# Choosing contacts for a tapered silicon pillar

A silicon pillar, 20 µm long, tapers from 4 µm to 1 µm in radius. Its mounts are at 320 K and 280 K, and its side is insulated. The curves come from a first-order Fourier model with rough silicon data, conductivity falling as $T^{-1.3}$.

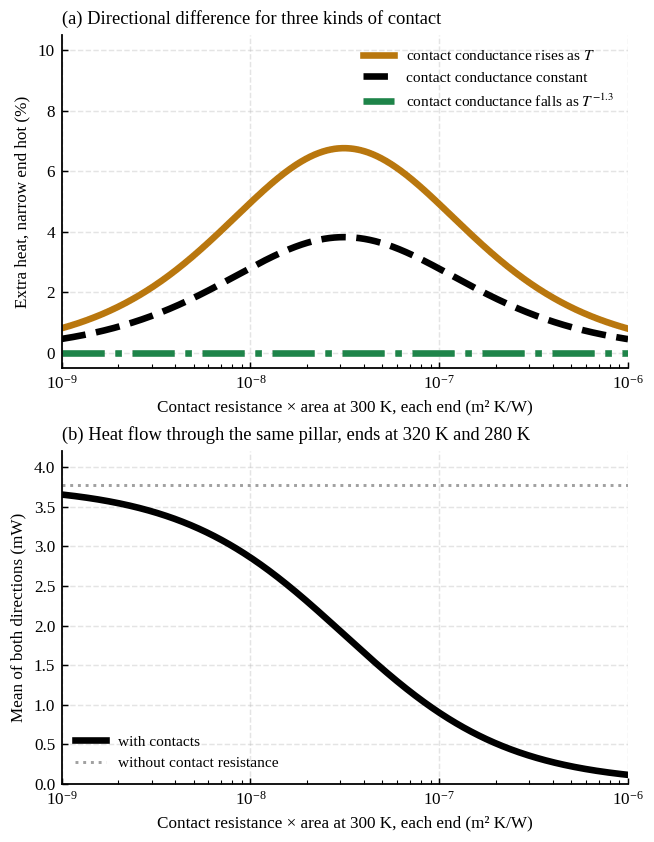

**Exercise.** Choose the contact type and its resistance × area, equal at both ends, to give the largest directional difference in heat flow, in milliwatts. Panel (b) applies to all three types.

**Solution.** The orange curve is highest throughout, so choose conductance rising as $T$. Maximise the percentage in (a) times the mean flow in (b).

A temperature trend shared by silicon and contacts has no directional effect, so treat the contacts as constant and give silicon the difference in trends. Let $s$ be silicon's share of total resistance. Reversal shifts silicon's resistance-weighted mean temperature in proportion to the contacts' share, $1-s$; the effect on total resistance carries a further factor $s$. The percentage therefore scales as $s(1-s)$, the mean flow as $s$, and their product as

$$s^2(1-s),\qquad s_{\text{best}}=\tfrac{2}{3}.$$

Find where (b) has dropped to two-thirds of the dotted line, about 2.5 mW: **$1.6\times10^{-8}$ m² K/W**. Directly above, orange reads about 6%, giving 0.15 mW.

At orange's summit, the difference is only 0.13 mW.